IDENTICAL PASS CELLS IN A VERTICAL NAND STRING: SOLUTION KEY

Question (20 marks)

A vertical string has 48 memory cells in series. The top cell is selected and saturated. The p = 47 cells between it and the grounded source are pass cells.

(a) Derive the string current for identical pass cells. [6]
(b) Locate the step that needs the pass cells to be identical. [2]
(c) Drop that assumption and derive the first correction to the current. [6]
(d) Evaluate the correction when 23 pass cells have a raised threshold, placed first at the source end and then next to the selected cell. [6]

Premises and conventions

All cells are long-channel transistors with the same gain b, in A/V². Their thresholds do not depend on the channel potential, and the saturation current does not depend on the drain voltage. Select transistors and the links between cells drop no voltage. An overdrive is the gate voltage minus the threshold voltage, with the gate voltage measured from the grounded source line. The selected cell has overdrive V, and the pass cells have overdrive P, with 0 < V < P.

Pass cells are numbered i = 1 to p from the source upwards. Node i, at the upper end of cell i, has voltage vᵢ. Thus v₀ = 0, and vₚ = u is the source voltage of the selected cell.

(a) Current with identical pass cells

The selected cell is saturated, so

I = b x²/2, with x = V − u.

A pass cell of overdrive Pᵢ works below saturation. Integrating b(Pᵢ − v) dv along its channel gives

I = b [Pᵢ(vᵢ − vᵢ₋₁) − (vᵢ² − vᵢ₋₁²)/2].

Inserting I = b x²/2 and multiplying by 2/b:

x² = 2Pᵢ(vᵢ − vᵢ₋₁) − (vᵢ² − vᵢ₋₁²).   (1)

Write wᵢ = vᵢ − vᵢ₋₁ for the voltage across cell i. Summing (1) over all pass cells gives

p x² = 2 Σ Pᵢwᵢ − u².   (2)

For identical cells Σ Pᵢwᵢ = P Σ wᵢ = P u. With u = V − x, equation (2) becomes

(1 + p)x² + 2(P − V)x − V(2P − V) = 0.

The product of the two roots is negative, so one root is positive:

x₀ = (V − P + S)/(1 + p),
S = √[(P − V)² + (1 + p)V(2P − V)].   (3)

At x = V the left side of the quadratic equals pV² > 0, hence 0 < x₀ < V. It follows that 0 < u < V < P, which confirms that the pass cells are below saturation.

(b) Where the assumption enters

It enters at Σ Pᵢwᵢ = P u. Equation (2) holds for any set of pass overdrives that keeps the cells below saturation. A common P can be taken out of the sum, and the unknown inner node voltages then cancel. With unequal Pᵢ each overdrive is weighted by the voltage across its own cell, so the order of the cells matters.

(c) First correction

Let Pᵢ = P + dᵢ, and keep terms of first order in dᵢ. The changes of x, u and wᵢ are δx, δu and δwᵢ. Equation (2) gives

2p x₀ δx = 2 Σ dᵢwᵢ + 2P Σ δwᵢ − 2u δu,

where wᵢ and u on the right belong to the identical string. The individual δwᵢ are not needed, because Σ δwᵢ = δu. At fixed V, δu = −δx, so

(p x₀ + P − u) δx = Σ dᵢwᵢ.

Since u = V − x₀, the bracket is (1 + p)x₀ + P − V, which equals S by (3). Therefore

δx = Σ dᵢwᵢ / S,
δI/I₀ = 2 δx/x₀ = 2 Σ dᵢwᵢ / (x₀S).   (4)

The weights follow from (1) summed over the lowest i cells of the identical string:

vᵢ = P − rᵢ, with rᵢ = √(P² − i x₀²),
wᵢ = rᵢ₋₁ − rᵢ = x₀²/(rᵢ₋₁ + rᵢ).   (5)

Because rᵢ falls as i rises, wᵢ grows towards the selected cell. A given threshold change therefore alters the current most when it sits next to the selected cell.

The same correction can be stated as a gate-voltage shift. Hold the current, and so x, fixed. Then δu = δV, and (2) gives 0 = Σ dᵢwᵢ + (P − u)δV, or

δV = −Σ dᵢwᵢ / (P − u).   (6)

This is the extra selected-gate voltage that restores the original current, and it appears in a read at fixed current as a threshold shift of the selected cell.

(d) Size in the 48-layer string

Assumed model parameters are P = 5 V, V = 1 V and a bit-line voltage of 1.5 V. The bit line is above V, so the selected cell is saturated. Equation (3) gives

S = 21.2 V, x₀ = 0.358 V, u = 0.642 V.

By (5), the voltage across the top pass cell is 1.14 times that across the bottom one.

Now let n = 23 pass cells have thresholds raised by an assumed s = 0.5 V, so that dᵢ = −s for them and dᵢ = 0 for the others. For a contiguous block the sum of wᵢ is the difference of its end-node voltages:

Source end: Σ wᵢ = vₙ = 0.303 V.
Next to the selected cell: Σ wᵢ = u − vₚ₋ₙ = 0.325 V.

Equations (4) and (6) then give the first-order results.

Raised block at the source end:
current loss 4.01 %, gate shift 34.8 mV.

Raised block next to the selected cell:
current loss 4.30 %, gate shift 37.3 mV.

Check without expansion. Summing (1) over a block of m cells with common overdrive Q, from node voltage v to node voltage v′, gives

(Q − v′)² = (Q − v)² − m x².

Applying this to the two blocks in turn, with u = V − x at the top, leaves one equation for x. Its numerical solution gives the losses at fixed V. Setting x = x₀ instead gives the gate shifts.

Raised block at the source end:
current loss 4.28 %, gate shift 39.1 mV.

Raised block next to the selected cell:
current loss 4.60 %, gate shift 42.4 mV.

The first-order current losses fall short of these values by 6.3 % and 6.5 % of the respective loss.

Current loss at fixed V is plotted against the threshold rise s for both positions of the block, with n = 23 raised cells among the p = 47 pass cells, P = 5 V and V = 1 V. For each position the first-order line leaves the full solution gradually and falls further below it as s grows.

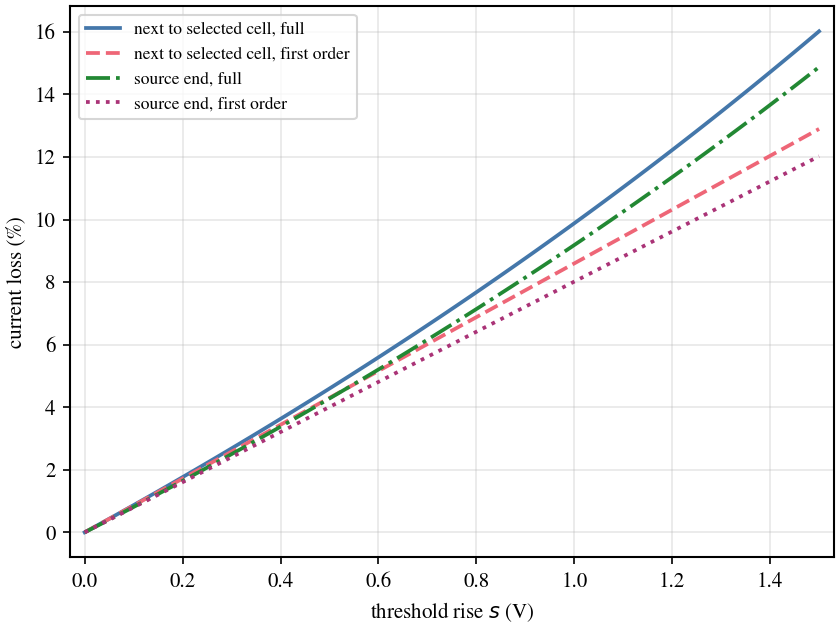

Both arrangements have the same mean pass overdrive. Putting that mean into the identical-cell formula gives, to first order, a loss of 2snu/(p x₀S) = 4.15 % for either one. This lies between the two first-order losses above. Averaging thus captures the number of raised cells but not their position, and the position alone changes the first-order loss by 0.29 percentage points.

Answer: the first correction is δI/I₀ = 2 Σ dᵢwᵢ/(x₀S). For the assumed string it is a current loss of 4.01 % with the raised block at the source end and 4.30 % with it next to the selected cell.